Range of adhesion in the barrier-free closure of a wavy gap

1. Premises

Two isotropic, linear elastic half-spaces are in plane strain. With Young's moduli E₁, E₂ and Poisson ratios ν₁, ν₂,

1/Er = (1 − ν₁²)/E₁ + (1 − ν₂²)/E₂.

The undeformed gap is A(1 − cos(2πx/L)), with A ≪ L. The interface carries no shear, the gap holds no gas, and the mean normal load is zero. Contact starts at the crests and spreads quasi-statically, alike in every period and symmetrically about each crest. W is the work of adhesion per unit area. Normal stress σ is positive in tension.

Closure is called barrier-free if the energy rises nowhere between first touch and full contact. The assumption examined is that adhesion is short-ranged, in the sense that it acts across zero distance. It will be replaced by an attraction of range δ.

Measure position from the widest point of the gap by φ = π(x − L/2)/L. The undeformed gap is then A(1 + cos 2φ), and by symmetry 0 ≤ φ ≤ π/2 suffices. A stress σ₁ cos 2φ narrows the gap by (Lσ₁/(πEr)) cos 2φ. The closed interface therefore carries σ = p cos 2φ and stores the elastic energy U per unit area, where

p = πEr A/L,  U = pA/4 = πEr A²/(4L).  (1)

The closed state lies below the separated one in energy if W > U. This is the global energy threshold.

2. Partial contact as a row of cracks

Start from the closed state. Open the strips |φ| < c by an additional face pressure q(φ), so that the faces carry σ = p cos 2φ − q. Write R(s, φ) = √(sin²s − sin²φ). The weight-function solution for a periodic row of collinear cracks gives the stress intensity factor K and the gap g through one auxiliary function k:

k(s) = (2/π) ∫₀^s q(φ) cos φ dφ/R(s, φ),  (2)

K = k(c) √(L tan c),  (3)

g(φ) = (2L cos φ/(πEr)) ∫_φ^c k(s) tan s ds/R(s, φ).  (4)

If k(c) = 0, the stress in the contact, c < φ ≤ π/2, is bounded and equals

σ(φ) = p cos 2φ − q(φ) + sin φ ∫_c^φ k′(s) ds/R(φ, s),  (5)

with q, and through (2) also k, continued beyond c.

3. Where the short range enters

It enters at two steps.

First step: the open faces are free of traction right up to the contact edge. Then q = p cos 2φ, and (2) gives k(s) = p cos²s. For c = π/2, (4) returns the undeformed gap.

Second step: the whole of W is gained at the edge. Let Π be the elastic plus interface energy per unit area, with interface energy zero in contact and W elsewhere. The open fraction is 2c/π, so

dΠ/dc = (2/π)(W − G).

Irwin's relation G = K²/(2Er) gives the energy release rate

G = G₀F₀(c),  G₀ = π²Er A²/(2L),  F₀(c) = sin c cos³c.  (6)

Closure lowers c from π/2 to 0. It is barrier-free if W ≥ G all the way. With u = cos²c the slope is dF₀/dc = u(4u − 3). The peak lies at u = 3/4, that is c = π/6, where F₀ = 3√3/16. The condition is

W ≥ W₀ = (3√3π²/32) Er A²/L.  (7)

The ratio to the global threshold is W₀/U = 3√3π/8 = 2.04.

4. Adhesion of finite range

Take the Dugdale law. The surfaces attract with a constant stress σ₀ where 0 < g < δ and do not interact where g > δ. In contact, σ ≤ σ₀. The work of adhesion is W = σ₀δ.

Each half period now has three parts:

0 ≤ φ < b: open, free of traction;
b < φ < c: open, pulled by σ₀ (the cohesive zone);
c < φ ≤ π/2: in contact.

Define

ε = πp/(2σ₀) = G₀/(σ₀A).  (8)

Assume ε < π/2. This means σ₀ > p, so the closed interface can carry its peak tension. Zero range is the limit ε → 0 at fixed W.

The first step changes as follows. For φ > b the face pressure becomes q = p cos 2φ − σ₀. From (2), k is still p cos²s for s < b, and

k(s) = p [cos²s − (1/ε) arccos(sin b/sin s)]  for s > b.  (9)

A bounded stress at the edge requires k(c) = 0. Keeping u = cos²c, this reads

sin b = sin c cos β,  β = εu.  (10)

For ε < π/2 both factors of sin b increase with c. So b runs once from 0 to π/2 as c does, and either angle labels the state.

The solution respects the force law, because k decreases with s. Equation (5) then gives σ < σ₀ in the contact. Integration of (4) by parts gives

g(φ) = (2L/(πEr)) ∫_φ^c [−k′(s)] arcosh(cos φ/cos s) ds,

which is positive and decreases with φ. Hence if g(b) = δ, the gap exceeds δ in the free part and is below δ in the cohesive zone.

The second step changes as follows. Use b as the coordinate of closure. Assign the interface energy W to φ < b and σ₀g to φ > b. At fixed b the fields above minimise Π among gaps g ≥ 0, so the change of g with b makes no first-order contribution. What remains is the exchange of W for σ₀g at the moving boundary:

dΠ/db = (2/π)(W − G),  G = σ₀ g(b).  (11)

The stationary points of Π have g(b) = δ and are the equilibrium states of the Dugdale law. Closure is barrier-free if W is at least the maximum of this new G.

The end values are Π = U at b = 0 and Π = W at b = π/2. Integration of (11) shows that the mean of G over b equals U for every ε. A finite range thus reshapes the curve G(b) at constant area and leaves the global threshold unchanged.

5. The driving curve in closed form

Put (9) into (4) at φ = b and substitute sin s = sin b/cos θ. Then θ runs from 0 to β, and

tan s ds/R(s, b) = sin b dθ/(cos²θ − sin²b).

The term p cos²s integrates to a tangent. The result is g(b) = AεF and G = G₀F, with

F = (sin 2b/ε)(tan β − J/ε),  J = ∫₀^β θ dθ/(cos²θ − sin²b).  (12)

The slope of F is elementary. By (10), cos²β − sin²b = u cos²β, so the partial derivative of (12) with respect to β vanishes. For the derivative with respect to b, use

sin 2b/(cos²θ − sin²b) = tan(θ + b) − tan(θ − b),

differentiate under the integral and integrate by parts. This gives

dF/db = (1/ε²) ln(1 + tan²β/u) − (2/ε)(1 − u) sin 2β.  (13)

As ε → 0, (13) tends to u(4u − 3), the slope of F₀. F is positive between b = 0 and b = π/2 and vanishes at both ends. Its maximum Fmax(ε) is therefore found by inserting a zero of (13) into (12).

The peak of the driving curve moves to smaller b as ε grows, but its height hardly changes. The figure shows F(b) from (10) and (12) at ε = 0.5, 1.0 and 1.5, together with the zero-range curve F₀, for which b = c. All four curves have the same mean U/G₀, and even at ε = 1.5 the peak, which sets the threshold for barrier-free closure, lies only 3.0 per cent below W₀/G₀.

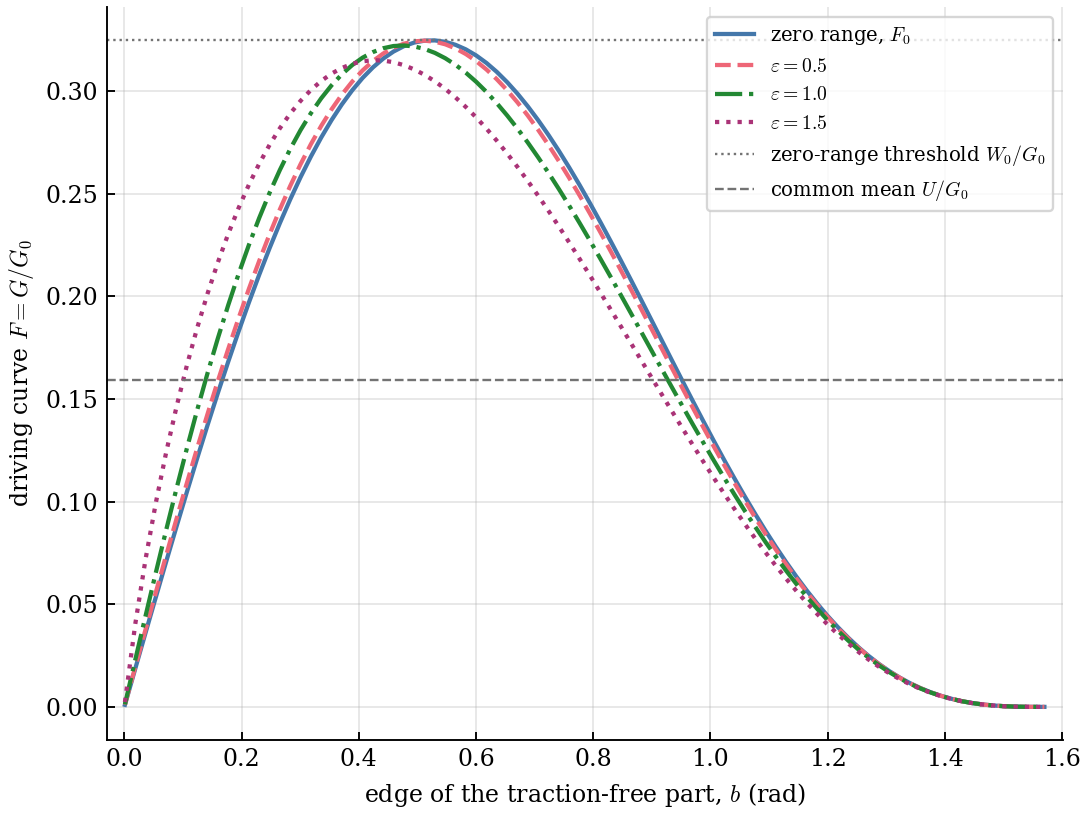

6. Expansion for small range

Hold c fixed and write F = F₀(c) P B, with

P = sin 2b/sin 2c = cos β √(1 + ((1 − u)/u) sin²β),

B = (2/β)(tan β − J/ε) = 2 tan β/β − 2u ∫₀¹ y dy/[u + (1 − u) sin²β − sin²(βy)].

The last form uses θ = βy. Both factors are even in ε. Expanding and integrating term by term,

P = 1 + ε²(u/2 − u²) + ε⁴(u⁴/3 − u³/6 − u²/8) + O(ε⁶),

B = 1 + ε²(u/2 − u²/3) + ε⁴(−2u⁴/5 + 7u³/9 − u²/3) + O(ε⁶).

Their product is

F = F₀(c) [1 + ε²f₁ + ε⁴f₂ + O(ε⁶)],  (14)

f₁ = u − 4u²/3,  f₂ = 4u⁴/15 − u³/18 − 5u²/24.

Order ε². From (10), the cohesive zone has the angular width c − b = ε²F₀/2 + O(ε⁴). Also f₁ = −(1/3) dF₀/dc. Together these give

F = F₀(c − (2/3)(c − b)) + O(ε⁴).

To this order the cohesive zone acts as a sharp edge placed one third of the way from b to c. Relabelling the edge position moves the peak without changing its height. The threshold has no correction of order ε².

Order ε⁴. Two terms contribute. The first is the value f₂ = −9/160 at u = 3/4. The second comes from the displacement of the peak. At u = 3/4,

d²(ln F₀)/du² = −32/3,  f₁ = 0,  df₁/du = −1.

With u = 3/4 + η and η of order ε²,

ln F = ln(3√3/16) − (16/3)η² − ε²η − (9/160)ε⁴ + O(ε⁶).

This is largest at η = −3ε²/32, where the two terms in η add up to +3ε⁴/64. Since 3/64 − 9/160 = −3/320,

Fmax = (3√3/16) [1 − (3/320)ε⁴ + O(ε⁶)].  (15)

7. The corrected threshold

At threshold, Wc = σ₀δ = G₀Fmax. Eliminating σ₀ with (8) gives the threshold in parametric form:

Wc = G₀ Fmax(ε),  δ/A = ε Fmax(ε).  (16)

To leading order ε = (16/(3√3)) δ/A. Inserting this in (15) gives the condition for barrier-free closure:

W ≥ Wc = (3√3π²/32)(Er A²/L) [1 − κ(δ/A)⁴ + O((δ/A)⁶)],  (17)

with κ = (3/320)(16/(3√3))⁴ = 2¹⁰/(5·3⁵) = 0.843.

Condition (17) rests on the premises of section 1, the constant-traction law and δ ≪ A. Three consequences follow.

The correction is negative. For small δ/A, condition (7) remains sufficient.

The relative correction depends on the ratio of range to amplitude. Er and L drop out of it.

For given W, let A₀ = [32WL/(3√3π²Er)]^(1/2) be the largest amplitude allowed by (7). Inverting (17) raises this limit to A₀[1 + (κ/2)(δ/A₀)⁴], to the same order.

8. Size for a polishing ripple

Model a ripple of period L = 50 µm on fused silica by two like half-spaces with an assumed Young's modulus of 70 GPa and an assumed Poisson ratio of 0.2. Take an assumed gap amplitude A = 10 nm and an assumed range δ = 1 nm. All results below belong to this model.

For zero range, (1) and (7) give

Er = 36.5 GPa,
p = 22.9 MPa,
U = 57.3 mJ/m²,
W₀ = 117 mJ/m².

For finite range, solve (16) with (12) and (13) at δ/A = 0.10. This gives ε = 0.308 and σ₀ = 117 MPa. At the peak of G the open strip has the half-width Lc/π = 8.50 µm. The cohesive zone at each edge takes up L(c − b)/π = 0.243 µm of it.

The relative reduction of the threshold, 1 − Wc/W₀, is

8.43 × 10⁻⁵ from the first correction in (17),
8.30 × 10⁻⁵ from the unexpanded form (16).

The second value amounts to W₀ − Wc = 0.00970 mJ/m². The ratio to the global threshold falls from 2.04052 to 2.04035.

Smaller amplitudes at the same δ give larger corrections. Each row below follows from (16) at the chosen ε, with A evaluated for δ = 1 nm.

ε      δ/A      A (nm)      reduction from (16)      first correction in (17)
0.1      0.0325      30.8      9.36 × 10⁻⁷      9.37 × 10⁻⁷
0.5      0.162      6.16      5.61 × 10⁻⁴      5.85 × 10⁻⁴
1.0      0.322      3.10      0.00771      0.00909
1.5      0.473      2.12      0.0298      0.0421

In every row the reduction is positive and smaller than the first correction. It is still below one per cent at A = 3.10 nm. For the ripple with A = 10 nm, dropping the short-range assumption lowers the threshold (7) by less than one part in 10⁴.